Small-step failure of the staggered device–circuit iteration

Statement

A device of conductance G and capacitance C is attached to a circuit node that has a load capacitance C_L to ground and is fed through a resistance R. Time is advanced by the backward Euler rule with step h. Within a step two solvers alternate: the device solver takes a voltage and returns a current, and the circuit solver takes that current and returns a new voltage. One such round is called a pass. Under the premises P1 to P4 of Section 1 the following results hold.

(A) Every pass multiplies the error of the voltage, measured from the solution of the coupled discrete equations, by

λ(h) = −(G + C/h)/(1/R + C_L/h).   (1)

The iteration converges from every starting value if and only if |λ| < 1.

(B) As the step tends to zero, the factor tends to

λ₀ = −C/C_L.   (2)

For C > C_L the iteration therefore diverges at all sufficiently small steps, from every starting value other than the solution itself. If C > C_L and GR < 1, it diverges for h < h_c and converges for h > h_c, where

h_c = R(C − C_L)/(1 − GR).   (3)

If C > C_L and GR ≥ 1, it diverges at every step.

(C) Suppose that the iteration starts from the last accepted voltage and is broken off after m passes. In the limit h → 0 the decay rate of the computed transient is then the true rate times 1 − λ₀ᵐ. For C > C_L this factor moves away from 1 as m increases, and for even m it is negative, so that the computed transient grows.

(D) Suppose that the circuit solver represents the response of the device by an estimated admittance Y_e ≥ 0, as specified in Section 7. The solution of the step is unchanged, and the iteration converges from every starting value if and only if Y_e exceeds half the difference (G + C/h) − (1/R + C_L/h).

1. Premises and conventions

P1. Device. One terminal of the device is grounded and the other is joined to the node, whose voltage is v. The current i is counted positive from the node into the device and obeys

i = Gv + C dv/dt,   (4)

with constants G ≥ 0 and C > 0. Voltages and currents are measured from a stationary operating point. The capacitance lies directly across the terminals, and the device has no state variable besides v.

P2. Circuit. A voltage source u(t) feeds the node through a resistance R > 0, and a capacitance C_L > 0 joins the node to ground. Kirchhoff's current law at the node reads

C_L dv/dt + (v − u)/R + i = 0.   (5)

P3. Time discretisation. Both solvers use the same step h > 0 and the same accepted voltage vₙ at the time tₙ. They replace dv/dt by (v − vₙ)/h and take all other terms at tₙ₊₁ = tₙ + h. In the discrete equations v, i and u without an index are values at tₙ₊₁.

P4. Coupling. The device solver is voltage-driven: it treats the voltage it receives as fixed. The circuit solver treats the current it receives as a fixed current source. Each solves its own equation without error, and no derivative is passed between them.

A subscript n counts time steps, and a superscript (k) counts passes within one step. The iteration is said to diverge when the magnitude of its error grows without bound.

2. The coupled step

Applying P3 to (4) and (5) gives

i = Gv + C(v − vₙ)/h,

C_L(v − vₙ)/h + (v − u)/R + i = 0.

The coefficients of the unknown voltage are the step admittances of the device and of the circuit,

Y_d = G + C/h,   Y_c = 1/R + C_L/h.   (6)

Both are positive by P1 and P2. The terms that are known at the start of the step are the currents

b_d = Cvₙ/h,   b_c = u/R + C_L vₙ/h.   (7)

With these abbreviations the two discrete equations are

i = Y_d v − b_d,   (8)

Y_c v = b_c − i.   (9)

Inserting (8) into (9) gives (Y_c + Y_d)v = b_c + b_d. Since Y_c + Y_d > 0, the step has one solution,

v* = (b_c + b_d)/(Y_c + Y_d),   (10)

with the current i* = Y_d v* − b_d. This is the value that the alternation is meant to find.

To separate the behaviour of the time discretisation from that of the alternation, take a constant source u. Eliminating i between (4) and (5) gives

(C + C_L) dv/dt = u/R − (G + 1/R)v.

Define the time constant and the final voltage by

τ = (C + C_L)/(G + 1/R),   v_∞ = u/(1 + GR).   (11)

The differential equation becomes dv/dt = −(v − v_∞)/τ, so the deviation v − v_∞ decays as exp(−t/τ).

For the discrete counterpart, multiply the numerator and the denominator of (10) by h/(C + C_L). The numerator becomes vₙ + (h/τ)v_∞ and the denominator becomes 1 + h/τ. Subtracting v_∞ leaves

v* − v_∞ = (vₙ − v_∞)/(1 + h/τ).   (12)

The factor 1/(1 + h/τ) lies between 0 and 1 for every h > 0, so the coupled scheme is stable at every step. Over a fixed time t divided into N steps it gives (1 + t/(Nτ))^(−N), which tends to exp(−t/τ) as N → ∞. The coupled scheme thus converges to the true transient, and any divergence found below belongs to the alternation.

3. The error of the alternation: proof of (A)

By P4, one pass starts from a voltage v⁽ᵏ⁾, evaluates (8) with it, and solves (9) with the resulting current:

i⁽ᵏ⁾ = Y_d v⁽ᵏ⁾ − b_d,   Y_c v⁽ᵏ⁺¹⁾ = b_c − i⁽ᵏ⁾.   (13)

The currents b_d and b_c are fixed by vₙ and u and do not change from pass to pass. The pair v*, i* satisfies the same two equations. Define the error e⁽ᵏ⁾ = v⁽ᵏ⁾ − v* and subtract the equations for v*, i* from (13). The terms b_d and b_c cancel, leaving

i⁽ᵏ⁾ − i* = Y_d e⁽ᵏ⁾,   Y_c e⁽ᵏ⁺¹⁾ = −(i⁽ᵏ⁾ − i*).

Eliminating the current error gives

e⁽ᵏ⁺¹⁾ = −(Y_d/Y_c)e⁽ᵏ⁾ = λe⁽ᵏ⁾,   (14)

and with (6) this is the factor (1). By induction e⁽ᵏ⁾ = λᵏe⁽⁰⁾.

Because both admittances are positive, λ is negative, and successive iterates lie on opposite sides of v*. For e⁽⁰⁾ ≠ 0 there are three cases. If |λ| < 1, the error tends to zero. If |λ| = 1, the iterates alternate between two values for ever. If |λ| > 1, the error grows geometrically. This proves (A). The factor contains neither u nor vₙ nor the starting value, so none of these affects which case occurs.

The change made by one pass follows from (14):

v⁽ᵏ⁺¹⁾ − v⁽ᵏ⁾ = e⁽ᵏ⁺¹⁾ − e⁽ᵏ⁾ = (λ − 1)e⁽ᵏ⁾.   (15)

Successive changes therefore also stand in the ratio λ, and the factor can be read from three consecutive iterates without knowledge of v*.

4. Dependence on the step: proof of (B)

Multiplying the numerator and the denominator of (1) by h gives

|λ| = (C + Gh)/(C_L + h/R).   (16)

As h → 0 the terms Gh and h/R vanish, and λ tends to −C/C_L, which is (2). As h → ∞ the capacitances drop out, and λ tends to −GR.

Equation (16) is a balance of charge. A voltage error e makes the device draw an excess charge (C + Gh)e during the step. The circuit supplies that charge by lowering the node voltage, and it yields the charge C_L + h/R per unit of voltage. The conducted parts of both charges are proportional to h, while the stored parts are independent of h. In the limit the excess charge Ce is taken from the load capacitor and shifts its voltage by −Ce/C_L.

To see how the factor moves between its limits, introduce the weight θ = RC_L/(RC_L + h). Then θC/C_L = RC/(RC_L + h) and (1 − θ)GR = GRh/(RC_L + h). The sum of these two terms is (16), so

|λ| = θ C/C_L + (1 − θ)GR.   (17)

The weight rises monotonically from 0 to 1 as h falls from ∞ to 0. Hence |λ| lies between GR and C/C_L and moves monotonically towards C/C_L as the step is reduced. If C/C_L > GR, every reduction of the step increases |λ|.

The denominator of (16) is positive, so |λ| < 1 is equivalent to C + Gh < C_L + h/R, that is, to

C − C_L < h(1 − GR)/R.   (18)

The signs of C − C_L and 1 − GR give four cases, which cover all possibilities.

Case 1: C > C_L and GR < 1. Both sides of (18) are positive. Division by (1 − GR)/R gives h > h_c, with h_c from (3). At h = h_c the factor is −1, and for h < h_c the iteration diverges.

Case 2: C ≥ C_L and GR ≥ 1. The left side is not negative and the right side is not positive, so no step satisfies (18). If C > C_L, then (17) gives |λ| > 1 at every step.

Case 3: C < C_L and GR > 1. Both sides are negative. Division by the negative number (1 − GR)/R reverses the inequality and gives h < h_c, where h_c from (3) is again positive.

Case 4: C ≤ C_L and GR < 1, or C < C_L and GR = 1. Every step satisfies (18).

Cases 1 and 2 prove (B). In case 3 a sufficient reduction of the step restores convergence. In case 1 the same action has the opposite effect: a step control that answers a failed iteration by reducing h starts from h ≤ h_c, increases |λ| with each retry, and cannot reach a convergent step.

The convergent steps of case 1 can be compared with the time constant. Dividing (3) by τ from (11) gives

h_c/τ = [(C − C_L)/(C + C_L)] · [(1 + GR)/(1 − GR)].   (19)

The second bracket is at least 1. Every convergent step thus exceeds the fraction (C − C_L)/(C + C_L) of τ, whatever the value of R within this case. The limit h/τ → 0, in which (12) approaches the true transient, cannot be taken with a convergent iteration.

A small step does improve the starting value. For v⁽⁰⁾ = vₙ and a constant source, (12) gives

e⁽⁰⁾ = vₙ − v* = (vₙ − v_∞) h/(τ + h).   (20)

This error is proportional to h for small h. It is nevertheless multiplied by λᵏ, so at any fixed step with |λ| > 1 it grows without bound unless vₙ = v_∞.

5. Extension to a nonlinear device

In this section P1 is replaced by i = I(v) + dQ(v)/dt. The conduction current I and the charge Q are taken to be continuously differentiable for all v, with I′ ≥ 0 and Q′ > 0, and the source is constant. The backward Euler rule is applied to the charge, so the device solver returns I(v) + [Q(v) − Q(vₙ)]/h. One pass is then the map v⁽ᵏ⁺¹⁾ = Φ(v⁽ᵏ⁾), where

Φ(v) = (b_c − I(v) − [Q(v) − Q(vₙ)]/h)/Y_c.   (21)

Its derivative is Φ′(v) = −[I′(v) + Q′(v)/h]/Y_c, which is negative. The function v − Φ(v) therefore rises with a slope greater than 1 and has one zero, the coupled solution v*. At that point Φ′ equals the factor (1), with the differential values G = I′(v*) and C = Q′(v*).

By the mean value theorem, e⁽ᵏ⁺¹⁾ = Φ′(ξ)e⁽ᵏ⁾ for some ξ between v⁽ᵏ⁾ and v*. If |λ| < 1, continuity of Φ′ gives an interval centred on v* in which |Φ′| stays below a constant smaller than 1, and the iteration converges from any point of it. If |λ| > 1, there is an interval in which |Φ′| stays above a constant greater than 1. An iterate in that interval, other than v* itself, is driven away until it leaves the interval. The sequence then cannot converge unless one of its members lands on v*.

It remains to take the limit of small steps. Since v − Φ(v) has a slope greater than 1 and vanishes at v*,

|v* − vₙ| ≤ |vₙ − Φ(vₙ)| = |(vₙ − u)/R + I(vₙ)|/Y_c.

The numerator is independent of h, and Y_c → ∞ as h → 0. Hence v* → vₙ and λ → −Q′(vₙ)/C_L. The solution repels the iteration at all sufficiently small steps whenever the differential capacitance at the present voltage exceeds C_L.

6. A fixed number of passes: proof of (C)

Return to the linear device with a constant source. Start from v⁽⁰⁾ = vₙ, make m ≥ 1 passes, and accept vₙ₊₁ = v⁽ᵐ⁾ as the history of both solvers. By (14),

vₙ₊₁ = v* + λᵐe⁽⁰⁾ = vₙ − (1 − λᵐ)e⁽⁰⁾.

Inserting (20) and subtracting v_∞ gives

vₙ₊₁ − v_∞ = Aₘ(vₙ − v_∞),   Aₘ = 1 − (1 − λᵐ)h/(τ + h).   (22)

As h → 0, Aₘ tends to 1 and (ln Aₘ)/h tends to −(1 − λ₀ᵐ)/τ. After N = t/h steps the deviation has been multiplied by Aₘ^N = exp(N ln Aₘ), and at fixed t

Aₘ^N → exp[−(1 − λ₀ᵐ)t/τ].   (23)

The true rate 1/τ is thus multiplied by 1 − λ₀ᵐ. For C < C_L this factor tends to 1 as m increases. For C > C_L its distance from 1, which is (C/C_L)ᵐ, increases with m. An odd m then gives a decay that is too fast by the factor 1 + (C/C_L)ᵐ. An even m gives the negative factor 1 − (C/C_L)ᵐ and hence exponential growth. This proves (C).

For m = 1 the rate in (23) is (1 + C/C_L)/τ = (G + 1/R)/C_L, which is the rate of a circuit without the device capacitance. The reason is visible in (13): with v⁽⁰⁾ = vₙ the device returns the current Gvₙ, which has no capacitive part. Moreover, by (15) and (20) the change made in the first pass tends to zero with h. A stopping test that compares this change with a fixed tolerance is therefore met after one pass once h is small enough, even when |λ| > 1, and the accepted step is that of the scheme with m = 1.

A one-pass scheme retains the capacitive current if P3 is altered so that the device keeps its own history. The device receives vₙ in the present step, having received vₙ₋₁ in the step before, and returns

i = Gvₙ + C(vₙ − vₙ₋₁)/h.

Insert this into the discrete circuit equation, multiply by h, and write xₙ = vₙ − v_∞. The constant terms cancel by (11), and

(C_L + h/R)xₙ₊₁ + (C − C_L + Gh)xₙ − Cxₙ₋₁ = 0.   (24)

The sequence xₙ = zⁿ solves (24) when z is a root of

p(z) = (C_L + h/R)z² + (C − C_L + Gh)z − C.   (25)

The leading coefficient is positive and p(0) = −C is negative, so there is one positive root z₊ and one negative root z₋. Every solution of (24) is a combination of their powers. Since p(1) = h(G + 1/R) > 0, the positive root is less than 1. The negative root is greater than −1 if and only if

p(−1) = h(1 − GR)/R − 2(C − C_L) > 0.

In case 1 of Section 4 all solutions of (24) therefore decay if and only if h > 2h_c. As h → 0 the polynomial tends to (z − 1)(C_L z + C), so z₋ tends to −C/C_L. The factor (2) reappears here as a growth factor per time step.

7. Convergent forms of the iteration: proof of (D)

Let the circuit solver replace the fixed current i⁽ᵏ⁾ by i⁽ᵏ⁾ + Y_e(v⁽ᵏ⁺¹⁾ − v⁽ᵏ⁾), with Y_e ≥ 0. This alters P4, and the second equation of (13) becomes

(Y_c + Y_e)v⁽ᵏ⁺¹⁾ = b_c − i⁽ᵏ⁾ + Y_e v⁽ᵏ⁾.   (26)

The added term vanishes when two successive iterates agree, so the fixed point is still v*. Subtracting the equation for v* gives (Y_c + Y_e)e⁽ᵏ⁺¹⁾ = (Y_e − Y_d)e⁽ᵏ⁾. The error factor is now

μ = (Y_e − Y_d)/(Y_c + Y_e).   (27)

The inequality μ < 1 is equivalent to −Y_d < Y_c, which holds because both admittances are positive. The inequality μ > −1 is equivalent to Y_e − Y_d > −Y_c − Y_e, that is, to

Y_e > (Y_d − Y_c)/2.   (28)

With (6) this proves (D). For Y_e = Y_d the factor is zero, and one pass yields v*.

Take the estimate in the form Y_e = G_e + C_e/h, with G_e ≥ 0 and C_e ≥ 0. Comparing the terms of (28) with and without 1/h shows that it holds at every step if

C_e > (C − C_L)/2 and G_e ≥ (G − 1/R)/2.   (29)

As h → 0 the factor μ tends to (C_e − C)/(C_L + C_e). For GR < 1 the second condition of (29) is met by G_e = 0, so an estimate of the capacitance suffices.

Under-relaxation is a special case of (26). If the new iterate is formed from the fraction ω of the result of (13) and the fraction 1 − ω of the old iterate, with 0 < ω ≤ 1, the error factor is 1 − ω + ωλ = 1 − ω(1 + |λ|). This equals (27) with Y_e = Y_c(1/ω − 1). The relaxed iteration converges for ω < 2/(1 + |λ|), a bound that tends to 2C_L/(C + C_L) as h → 0.

The roles of the solvers can also be exchanged. The circuit then takes a voltage and returns the current i⁽ᵏ⁾ = b_c − Y_c v⁽ᵏ⁾, and the device takes that current and returns v⁽ᵏ⁺¹⁾ = (i⁽ᵏ⁾ + b_d)/Y_d. The subtraction used in Section 3 gives the factor −Y_c/Y_d = 1/λ. The current-driven iteration thus converges at those steps at which the voltage-driven one diverges, and its factor tends to −C_L/C as h → 0.

8. Numerical illustration

A SiC diode with C = 100 pF is attached to a load node with C_L = 20 pF. The diode is represented by the linear model P1 with an assumed conductance G = 10⁻⁶ S. The feed resistance is assumed to be R = 1000 Ω, and the source is assumed to jump from zero to u = 1 V at t = 0, with the node initially at v = 0. All the results below are those of this model.

Here GR = 0.00100 and C/C_L = 5, so case 1 applies and λ₀ = −5. Equations (11) and (3) give τ = 119.9 ns and h_c = 80.08 ns, and (19) gives h_c/τ = 0.668. Equation (1) gives the following factors.

h = 1000 ns: λ = −0.0990, converges
h = 100 ns: λ = −0.834, converges
h = 50 ns: λ = −1.43, diverges
h = 10 ns: λ = −3.33, diverges
h = 1 ns: λ = −4.76, diverges
h = 0.1 ns: λ = −4.98, diverges

At the boundary h = h_c, the first coupled step (12) brings the node to the fraction 0.400 of its final voltage, whereas the differential equation gives the fraction 0.487 at the same time. Every convergent step is longer than this one.

Now take the first step with h = 1 ns. The step admittances are Y_d = 0.1000 S and Y_c = 0.0210 S, and the coupled solution (10) is v* = 8.26 mV. The list shows the iterates from v⁽⁰⁾ = 0, first for the plain iteration (13) and then for the modified iteration (26) with G_e = 0 and an assumed estimate C_e = 80 pF. This estimate lies above the bound of 40 pF set by (29).

Pass 1: plain 47.62 mV, modified 9.90 mV
Pass 2: plain -179.14 mV, modified 7.94 mV
Pass 3: plain 900.68 mV, modified 8.33 mV
Pass 4: plain -4241.37 mV, modified 8.25 mV

The error of the plain iteration is multiplied by −4.76 in each pass, and after the fourth pass the iterate exceeds the source voltage in magnitude. The error of the modified iteration is multiplied by μ = −0.198. At the same step, under-relaxation converges for ω < 0.347, and the current-driven iteration has the factor −0.210.

The plain, the current-driven and the modified iteration are compared in the figure by the magnitudes of their error factors as functions of the step, for C/C_L = 5, GR = 0.00100, G_e = 0 and C_e = 80 pF. As the step is reduced, the plain factor rises through 1 at h_c = 80.08 ns and levels off at C/C_L, while the current-driven factor, its reciprocal, falls below 1 at the same point. Only the modified iteration converges on both sides of h_c, with |μ| tending to 0.20 as h → 0.

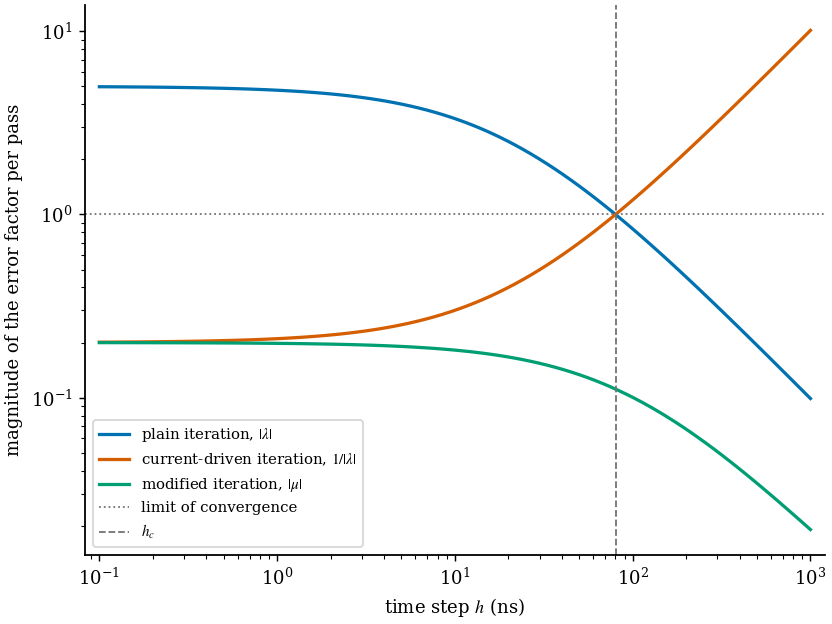

If the plain iteration is broken off after one pass, (23) gives a small-step time constant of 20.0 ns in place of 120 ns. After two passes the rate is multiplied by −24, and the deviation from the final voltage grows with an e-folding time of 5.00 ns. The one-pass scheme (24), in which the device keeps its own history, needs h > 160 ns for its solutions to decay, a step longer than τ itself. At h = 1 ns its negative root is z₋ = −4.80.